\section*{Critical joint height under an electron wind and a temperature gradient}

A solder joint between two blocking ends can stop its own migration. Atoms pile up at one end, the other end is depleted, and the resulting stress gradient pushes back. This guide derives the greatest height at which that push can balance the electrical and thermal forces together. At each \emph{Predict} prompt, cover the lines below it and commit to an answer before reading on.

\section*{1. Axis, signs and premises}

The chip is at the top and the substrate at the bottom. Let $x$ run downward, with $x=0$ at the chip end and $x=L$ at the substrate end. A positive force or flux points down. The stress $\sigma$ is the hydrostatic stress, positive in tension. The current density $j$ is the component of the conventional current along $x$, so electrons flowing downward mean $j<0$. The elementary charge $e$ is positive.

The derivation uses these premises.

\begin{enumerate}
\item The SnPb joint is modelled as a uniform medium with one effective mobile species of atomic volume $\Omega$. Its composition stays fixed, so there is no force from a composition gradient.
\item All quantities vary along $x$ alone. The temperature profile and the current are steady.
\item No atoms cross either end: $J(0,t)=J(L,t)=0$, where $J$ is the atomic flux.
\item The stress is uniform at $t=0$, when the driving forces are switched on.
\item The joint stays intact as long as the stress difference between its ends has a magnitude of at most $S$.
\item The resistivity $\rho$, the effective charge number $Z^*$ and the effective heat of transport $Q^*$ are constants. The temperature gradient is uniform, and the factor $1/T$ in the thermal force is taken at the mid-height temperature $T_m$. Section 7 removes this last simplification.
\end{enumerate}

\section*{2. The three forces on an atom}

\textbf{Electrical force.} Ohm's law gives the field $E=\rho j$. The effective charge $Z^*e$ is defined so that it contains both the direct force of the field and the momentum transferred by the electrons. Hence
\begin{equation}
F_e=Z^*e\rho j .
\label{fe}
\end{equation}

\emph{Predict.} Electrons flow downward and $Z^*$ is negative. Which way does $F_e$ point?

Here $j<0$ and $Z^*<0$, so their product is positive. The force points down, with the electrons.

\textbf{Thermal force.} The effective heat of transport $Q^*$ is defined by the force that a temperature gradient exerts in the flux law:
\begin{equation}
F_t=-\frac{Q^*}{T_m}\frac{dT}{dx}.
\label{ft}
\end{equation}
With this definition, any contribution from the temperature dependence of the vacancy population is already included in $Q^*$.

\emph{Predict.} The chip side is hot and $Q^*$ is positive. Does the thermal force help or oppose the electrical one?

Temperature falls as $x$ increases, so $dT/dx<0$ and $F_t>0$. Both forces point down, and they add. Reversing the current would reverse $F_e$ but leave $F_t$ as it is, provided the temperature profile is kept the same.

\textbf{Stress force.} Inserting an atom enlarges the solid by $\Omega$. Against a pressure $p=-\sigma$ this costs the work $p\Omega=-\Omega\sigma$. At fixed temperature and composition the chemical potential is therefore
\begin{equation}
\mu=\mu_0-\Omega\sigma ,
\end{equation}
and the force that follows from it is
\begin{equation}
F_\sigma=-\left(\frac{\partial\mu}{\partial x}\right)_T=\Omega\frac{\partial\sigma}{\partial x}.
\label{fs}
\end{equation}
The derivative is taken at fixed temperature because the thermal part of the driving force is already counted in $F_t$. Equation (\ref{fs}) drives atoms from compressed regions toward regions in tension.

\section*{3. Flux and the balance of atoms}

Write the sum of the two external forces as
\begin{equation}
F=F_e+F_t .
\label{sum}
\end{equation}
In linear response, the drift velocity is the atomic mobility $D/(k_BT)$ times the total force, where $D$ is the diffusivity. With $c$ mobile atoms per volume,
\begin{equation}
J=M\left(F+\Omega\frac{\partial\sigma}{\partial x}\right),
\qquad M=\frac{cD}{k_BT}>0 .
\label{flux}
\end{equation}
The coefficient $M(x)$ may differ between the hot and the cold end. It is taken as independent of time and stress.

\emph{Predict.} The diffusivity may be much greater at one end than at the other. Will this change the final stress difference?

Set $J=0$ in (\ref{flux}). Since $M$ is positive, the bracket itself must vanish, and $M$ drops out:
\begin{equation}
\frac{d\sigma}{dx}=-\frac{F}{\Omega}.
\label{balance}
\end{equation}
The mobility affects how the joint approaches balance, but it does not affect the balance.

To find the stress itself, we need to know how it responds to stored atoms. Let $n$ be the number of atoms added per volume. In a confined joint, added atoms cause compression. For a linear response with a constant effective modulus $B>0$,
\begin{equation}
d\sigma=-B\Omega\,dn .
\end{equation}
Conservation of atoms gives $\partial n/\partial t=-\partial J/\partial x$. Together these yield
\begin{equation}
\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}.
\label{storage}
\end{equation}

Integrate (\ref{storage}) from one end to the other. The right side becomes $B\Omega[J(L,t)-J(0,t)]=0$, so the mean stress keeps its initial value $\sigma_0$. Integrating (\ref{balance}) with this condition gives
\begin{equation}
\sigma(x)=\sigma_0+\frac{F}{\Omega}\left(\frac L2-x\right).
\label{profile}
\end{equation}

\emph{Predict.} For a downward force, which end gains tension?

With $F>0$, the chip end gains tension and the substrate end gains an equal amount of compression. Atoms have left the top and collected at the bottom. The stress difference between the ends is
\begin{equation}
\Delta\sigma_\infty=\sigma(0)-\sigma(L)=\frac{FL}{\Omega}.
\label{difference}
\end{equation}

\section*{4. Does the joint reach this state safely?}

A balanced final state is not enough. If the stress difference exceeded its final value on the way, the joint could fail before reaching balance. We must rule this out.

Take $F>0$. The case $F<0$ follows by reversing the axis. Differentiate (\ref{flux}) with respect to time and insert (\ref{storage}):
\begin{equation}
\frac{\partial J}{\partial t}
=M\Omega\frac{\partial}{\partial x}\frac{\partial\sigma}{\partial t}
=MB\Omega^2\frac{\partial^2J}{\partial x^2}.
\label{diffusion}
\end{equation}
The flux obeys a diffusion equation. It starts at $J=MF>0$ inside the joint, because the initial stress is uniform, and it is zero at both ends.

\emph{Predict.} Can the flux become negative somewhere at a later time?

It cannot. For smooth, positive and bounded $M(x)$, the maximum principle says that a bounded solution of (\ref{diffusion}) takes no value below the least of its initial and end values. None of those is negative, so $J\ge0$ throughout.

Now solve (\ref{flux}) for the stress gradient and integrate over the joint:
\begin{equation}
\Delta\sigma(t)=\sigma(0,t)-\sigma(L,t)
=\frac{FL}{\Omega}-\frac1\Omega\int_0^L\frac{J}{M}\,dx .
\label{bound}
\end{equation}
The integral is not negative, so $\Delta\sigma(t)\le FL/\Omega$. There is no overshoot.

The difference also grows steadily from zero. Since $J$ vanishes at the ends and is nowhere negative, its slope satisfies $\partial J/\partial x\ge0$ at $x=0$ and $\partial J/\partial x\le0$ at $x=L$. By (\ref{storage}), the stress at the top cannot fall and the stress at the bottom cannot rise.

It remains to show that the flux dies out. Define the non-negative quantity
\begin{equation}
V(t)=\frac12\int_0^L\frac{J^2}{M}\,dx .
\end{equation}
Use (\ref{diffusion}) and integrate by parts. The end terms vanish because $J$ does, leaving
\begin{equation}
\frac{dV}{dt}=-B\Omega^2\int_0^L\left(\frac{\partial J}{\partial x}\right)^2dx .
\end{equation}
For a function that vanishes at both ends, the Poincar\'e inequality gives $\int(\partial J/\partial x)^2dx\ge(\pi/L)^2\int J^2dx$. If $M_{\min}$ is the least value of $M$, then $\int J^2dx\ge 2M_{\min}V$. Therefore
\begin{equation}
\frac{dV}{dt}\le-\frac{2\pi^2B\Omega^2M_{\min}}{L^2}\,V .
\end{equation}
So $V$ decays at least exponentially. The integral in (\ref{bound}) then tends to zero, and $\Delta\sigma(t)$ rises to $FL/\Omega$.

\textbf{A check with uniform mobility.} If $M$ is constant, the initial flux $MF$ has a sine series containing odd modes, and each mode decays according to (\ref{diffusion}):
\begin{equation}
J=MF\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin\frac{n\pi x}{L}\,e^{-n^2t/\tau},
\qquad \tau=\frac{L^2}{\pi^2B\Omega^2M}.
\end{equation}
The integral of $\sin(n\pi x/L)$ over the joint is $2L/(n\pi)$ for odd $n$. Equation (\ref{bound}) becomes
\begin{equation}
\Delta\sigma(t)=\frac{FL}{\Omega}\left[1-\frac8{\pi^2}
\sum_{n\ \mathrm{odd}}\frac{e^{-n^2t/\tau}}{n^2}\right].
\end{equation}

\emph{Predict.} What must the sum equal at $t=0$?

The initial stress is uniform, so the bracket must vanish. The sum of $1/n^2$ over odd positive $n$ is $\pi^2/8$, and it does. At late times each exponential vanishes and the bracket tends to 1.

\section*{5. The critical height}

The joint remains intact on its way to balance if the final stress difference is no greater than the sustainable one. For either sign of $F$,
\begin{equation}
\frac{|F|L}{\Omega}\le S .
\end{equation}
Solving for the height gives
\begin{equation}
L\le L_c,\qquad
L_c=\frac{\Omega S}{|F_e+F_t|},
\qquad F_e+F_t\ne0 .
\label{main}
\end{equation}
This is the critical joint height. The absolute value is taken \emph{after} the signed forces have been added. If the forces cancel, equation (\ref{balance}) requires no stress gradient, and the criterion sets no limit on the height.

\emph{Predict.} Suppose each force alone would give a known critical height. How do the two heights combine?

Let $L_e=\Omega S/|F_e|$ and $L_t=\Omega S/|F_t|$. Divide the magnitude of the total force by $\Omega S$:
\begin{equation}
\frac1{L_c}=\frac1{L_e}+\frac1{L_t}\quad\mbox{(same direction)},
\qquad
\frac1{L_c}=\left|\frac1{L_e}-\frac1{L_t}\right|\quad\mbox{(opposite)}.
\label{reciprocal}
\end{equation}
When the forces agree in direction, the combined critical height is smaller than either separate one. A joint can thus satisfy both separate limits and still violate the combined limit.

\section*{6. What happens above the critical height?}

If $L>L_c$, the stress difference heads for a value above $S$ and reaches $S$ after a finite time. What follows requires one more premise. Suppose that the ends then begin to release and accept atoms, by a void at one end and an extrusion at the other, while the stress difference stays at $S$. Again take $F>0$.

\emph{Predict.} Does migration now run at its full, unopposed rate?

In a steady state, (\ref{storage}) makes the flux uniform along the joint. Call it $J_s$. Setting $\Delta\sigma=S$ in (\ref{bound}) gives
\begin{equation}
J_s\int_0^L\frac{dx}{M}=FL-\Omega S=F(L-L_c).
\label{leak}
\end{equation}
The flux is positive above $L_c$ and falls to zero as $L$ approaches $L_c$ from above. For uniform $M$,
\begin{equation}
J_s=MF\left(1-\frac{L_c}{L}\right).
\label{fraction}
\end{equation}
The retained stress subtracts from the drive, so the rate is lower than the unopposed value $MF$.

\section*{7. Restoring the local temperature}

The thermal force was evaluated at $T_m$. For a linear profile with gradient magnitude $G$ and a hot chip side, the local temperature is
\begin{equation}
T(x)=T_m+G\left(\frac L2-x\right).
\end{equation}
The balance condition holds at each point even if the force varies. Integrating the local thermal force over the joint gives
\begin{equation}
\int_0^L\frac{Q^*G}{T(x)}\,dx
=Q^*\ln\frac{T_m+GL/2}{T_m-GL/2}
=Q^*\ln\frac{1+u}{1-u},
\qquad u=\frac{GL}{2T_m}.
\label{log}
\end{equation}

\emph{Predict.} Is the first correction to the mid-height result linear in $u$ or of higher order?

The expansion of the logarithm is $2u+2u^3/3+\cdots$. Its first term gives $Q^*GL/T_m=F_tL$, which is the mid-height result. The next term changes the thermal part by the relative amount $u^2/3$. Choosing the temperature at mid-height has removed the linear correction.

When both forces point down, the critical height with local temperatures solves
\begin{equation}
F_eL+Q^*\ln\frac{T_m+GL/2}{T_m-GL/2}=\Omega S .
\label{exact}
\end{equation}
Equation (\ref{main}) compares joints of different height at the same gradient. If the end temperatures $T_h$ and $T_c$ are fixed instead, the thermal term is $Q^*\ln(T_h/T_c)$ whatever the height. The condition for both forces pointing down is then $F_eL+Q^*\ln(T_h/T_c)\le\Omega S$.

\section*{8. Numerical illustration}

Consider a model SnPb joint of height 17 $\mu$m with its chip side hot and electrons flowing downward. The current density has a magnitude of 50 A/mm$^2$, the temperature at mid-height is 400 K, and the temperature falls downward by 0.1 K/$\mu$m.

The material parameters are assumed for the model: $\Omega=$ 0.03 nm$^3$, $\rho=$ 0.2 $\Omega\,\mu$m (here $\Omega$ is the ohm), a negative $Z^*$ of magnitude 30, $Q^*=$ 0.3 eV, and $S=$ 30 MPa. The results below belong to this model.

\emph{Predict.} Will the joint pass if the thermal force is ignored? Will it still pass when that force is included?

\textbf{Step 1: forces.} Both $Z^*$ and $j$ are negative, so (\ref{fe}) gives a downward electrical force of 0.300 meV/$\mu$m. The gradient $dT/dx$ is negative and $Q^*$ is positive, so (\ref{ft}) gives a downward thermal force of 0.0750 meV/$\mu$m. Their sum is 0.375 meV/$\mu$m.

\textbf{Step 2: sustainable energy difference.} The product $\Omega S$ is 5.62 meV per atom.

\textbf{Step 3: critical heights.} The electrical force alone gives $L_e=$ 18.7 $\mu$m, and the thermal force alone gives $L_t=$ 74.9 $\mu$m. The joint is shorter than both. The combined result (\ref{main}) is
\begin{equation}
L_c=15.0\ \mu\mathrm{m},
\end{equation}
and the joint is taller than this. It passes each separate test and fails the combined one.

\textbf{Step 4: stress check.} Balance would require an end-to-end stress difference of 34.0 MPa, which is above the assumed $S$. With uniform mobility and the premise of Section 6, equation (\ref{fraction}) leaves a fraction 0.119 of the unopposed flux.

\textbf{Step 5: temperature check.} Solving (\ref{exact}) gives 14.980 $\mu$m, against 14.980 $\mu$m from (\ref{main}). The verdict is the same.

\textbf{Step 6: reverse the electrons.} With the same temperature profile and an upward electron flow, the two forces oppose each other. The critical height becomes 25.0 $\mu$m, and the same joint now lies below it. In this model, the direction of the current decides whether net migration stops.

The critical heights for the two electron directions coincide without a temperature gradient and move apart as the gradient grows, rising for upward electron flow and falling for downward flow. The downward curve drops below the height of this joint at a gradient of 0.0406 K/$\mu$m, while the upward curve stays above it over the range shown. Both curves give $L_c$ from (\ref{main}) against the gradient magnitude $G$, with the current density held at a magnitude of 50 A/mm$^2$, the mid-height temperature at 400 K, and the material parameters as above.

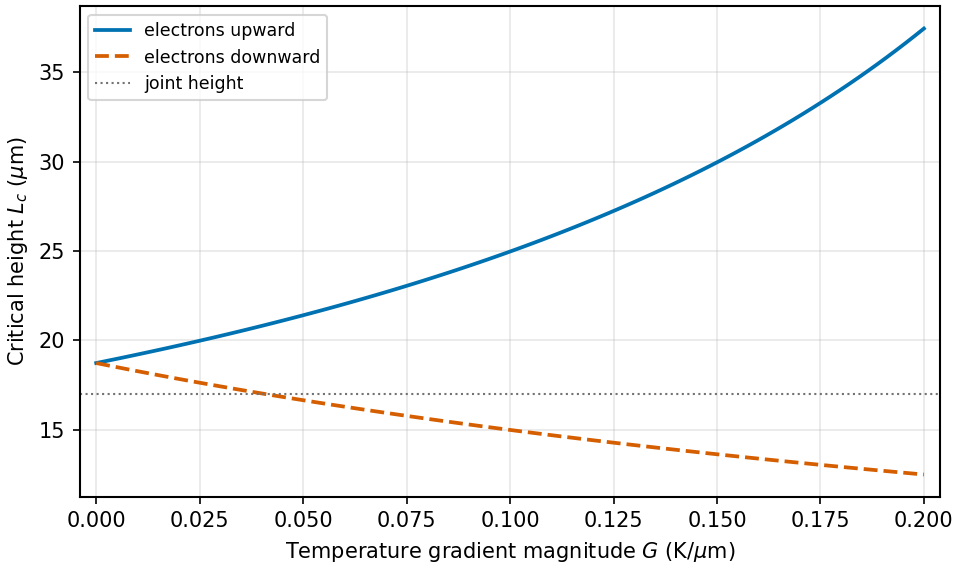

